Partition of palladium between wafer faces and internal sinks

The question in these notes: a wafer starts with dissolved metal spread evenly through it, and on cooling the metal precipitates at the two faces and at sinks inside. I want the fraction that ends at the faces. I write h for half the wafer thickness and L for the gettering length defined below. The claim is that the fraction equals tanh(h/L)/(h/L), whatever the cooling history, provided that the removal is complete.

Premises

I put x = 0 at the midplane, so the faces lie at x = ±h, and treat the wafer as laterally uniform.

(a) The temperature is uniform in the wafer at each moment and does not rise. The diffusivity D(t) > 0 and the solubility S(t) ≥ 0 are then functions of time alone. I take the solubility to fall or stay level as the temperature falls.

(b) At t = 0 the dissolved concentration is C₀ everywhere, and S has just fallen to C₀ or below it. The clock starts here because the metal stays uniform as long as it is undersaturated and nothing precipitates.

(c) The faces are perfect sinks: C(±h, t) = S(t) for t > 0.

(d) There are n internal sinks per unit volume, present from the start and evenly distributed. Each has a fixed effective radius r, defined by its capture rate 4πDr(C − S), where C is the mean concentration around it. Faces and internal sinks share the same S.

(e) Removal is complete: the metal still dissolved at the end is a vanishing fraction of the initial amount. This requires the final solubility to be negligible beside C₀ and the cooling to leave enough time for diffusion.

The definition of r in (d) agrees with that of a sphere. Around a spherical sink of radius r with concentration S at its surface and C far away, the stationary profile at distance ρ from the centre is C − (C − S)r/ρ. Its slope is (C − S)r/ρ², and multiplying by D and by the area 4πρ² gives an inflow 4πDr(C − S) through every enclosing sphere. A stacking fault is not a sphere, and r is the radius of the sphere that would capture at the same rate.

The balance equation

Let u = C − S be the supersaturation. Since S does not depend on x, C and u have the same space derivatives. Diffusion brings metal in at the rate D ∂²u/∂x² per unit volume, and the sinks remove 4πnrDu. Hence

∂C/∂t = D (∂²u/∂x² − u/L²), with L = 1/√(4πnr).   (1)

Both terms on the right carry the same factor D. This is what will remove the cooling history from the answer.

I also need the sign of u. Equation (1) can be written as ∂u/∂t = D(∂²u/∂x² − u/L²) − dS/dt. The last term is a source that is never negative, u starts at zero or above, and u = 0 at the faces. By the maximum principle for parabolic equations u ≥ 0 throughout. So no sink is asked to give back metal, and C ≥ S ≥ 0.

Integrating over the whole history

I define U(x) = ∫ D(t) u(x,t) dt, taken from t = 0 to the end of cooling, and let C_f(x) be the concentration left dissolved at the end. Integrating (1) over time gives

U″ − U/L² = −(C₀ − C_f), U(±h) = 0.   (2)

The boundary values follow from u = 0 at the faces.

The metal delivered to both faces, per unit wafer area, is the time integral of the two outward diffusion fluxes. At x = h the outward flux is −D ∂u/∂x, and at x = −h it is +D ∂u/∂x. Therefore

N_s = U′(−h) − U′(h).   (3)

To get N_s from (2) I use the weight

p(x) = cosh(x/L)/cosh(h/L),

which satisfies p″ = p/L² and p(±h) = 1. I multiply (2) by p and integrate from −h to h. Because p/L² = p″, the left side is

∫ (pU″ − p″U) dx = [pU′ − p′U] = U′(h) − U′(−h) = −N_s.

The term p′U drops out since U vanishes at the faces. The right side gives −∫ (C₀ − C_f) p dx, so

N_s = ∫ (C₀ − C_f(x)) p(x) dx.   (4)

The surface share

With complete removal C_f drops out of (4). The remaining integral is

∫ p dx = 2L sinh(h/L)/cosh(h/L) = 2L tanh(h/L).

The initial metal per unit area is 2hC₀. Dividing, I obtain the surface share

f = N_s/(2hC₀) = tanh(h/L)/(h/L).   (5)

Neither D(t) nor S(t) appears in it. Two coolings that satisfy the premises give the same share, though they may take different times to get there.

Equation (4) also tells me what incomplete removal does. Let φ = ∫ C_f dx/(2hC₀) be the fraction left dissolved. Since 0 < p ≤ 1 and C_f ≥ 0,

f − φ ≤ N_s/(2hC₀) ≤ f.

The surface share of the initial metal thus falls short of (5) by at most φ, and the shortfall vanishes with φ.

Checking the internal share

I want the internal share from its own integral, not by subtraction. For C_f = 0 the solution of (2) is

U = C₀L² [1 − cosh(x/L)/cosh(h/L)].

The internal sinks collect N_i = (1/L²) ∫ U dx = 2hC₀ − 2LC₀ tanh(h/L). Divided by 2hC₀ this is 1 − f, so the metal is fully accounted for.

Checking two different histories

Next I test the independence of history by solving (1) in time for two cases. I use θ = ∫ D dt, integrated from 0 to t, as the clock, and let θ grow without bound. With q_m = (m + ½)π/h and m = 0, 1, 2, …, the uniform start has the expansion

1 = Σ a_m cos(q_m x), a_m = 2(−1)^m/(q_m h), for |x| < h.

I write u = C₀ Σ a_m g_m(θ) cos(q_m x) and λ_m = q_m² + 1/L².

History A: the solubility drops to zero at once. Then g_m = exp(−λ_m θ), and its integral over θ is 1/λ_m.

History B: the solubility falls gradually as S = C₀ exp(−βθ), with β > 0 different from every λ_m. Now g_m starts at zero and obeys dg_m/dθ + λ_m g_m = β exp(−βθ), so

g_m = β [exp(−βθ) − exp(−λ_m θ)]/(λ_m − β).

Its integral is β(1/β − 1/λ_m)/(λ_m − β) = 1/λ_m, the same as in A.

In both cases U = C₀ Σ (a_m/λ_m) cos(q_m x). Using (3) and sin(q_m h) = (−1)^m, I find

f = Σ 2/[(m + ½)²π² + (h/L)²],

which is the partial-fraction series of tanh(h/L)/(h/L). The two histories agree with each other and with (5).

Where the common solubility matters

Suppose the internal sinks held their surroundings at S + δ(t) while the faces held S. The capture term in (1) would become (u − δ)/L². With Δ = ∫ D δ dt, the source C₀ in (2) would be replaced by C₀ + Δ/L², and for complete removal the share would be f[1 + Δ/(L²C₀)]. That depends on the history through Δ. The shared solubility in premise (d) is therefore needed for the result.

Reading the formula

For h/L → 0 the expansion of tanh gives f = 1 − (h/L)²/3 + …, so without internal sinks all the metal goes to the faces. For h/L → ∞, tanh(h/L) → 1 and f approaches L/h. In between, raising n or r lowers L, which lowers p at every interior point and hence lowers f.

The plot below shows the surface share (5) against h/L, together with the smaller of its two limiting forms, 1 and L/h. The share follows these limits at either end and falls furthest below them, in proportion, where they meet at h/L = 1; there f = 0.762.

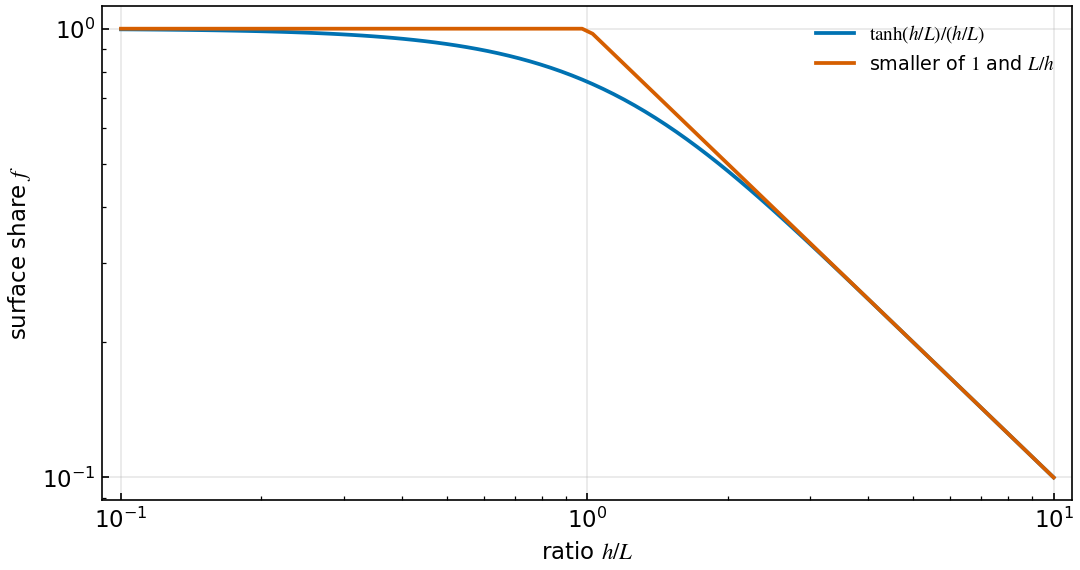

There is also a useful length in (5). Each face receives C₀hf = C₀L tanh(h/L) per unit area, which is the metal initially held in a layer of thickness L tanh(h/L).

Illustration: palladium and stacking faults

I take a model silicon wafer of thickness 725 µm containing dissolved palladium, with premises (a) to (e) imposed. The stacking-fault sinks have an assumed effective radius r = 0.5 µm and an assumed density n = 10⁷ cm⁻³. The assumed initial palladium concentration is C₀ = 10¹² cm⁻³.

Half thickness: h = 362.5 µm.
Gettering length: L = 1/√(4πnr) = 126 µm.
Ratio: h/L = 2.87.
Surface share: f = tanh(h/L)/(h/L) = 0.346.
Internal share: 1 − f = 0.654.

Each face receives C₀hf = 1.25 × 10¹⁰ palladium atoms per cm², the content of a layer 125 µm thick. The stacking faults take the larger part of the metal in this model. The two shares rest on the wafer thickness and the assumed n and r; C₀ sets the amounts but cancels from the shares.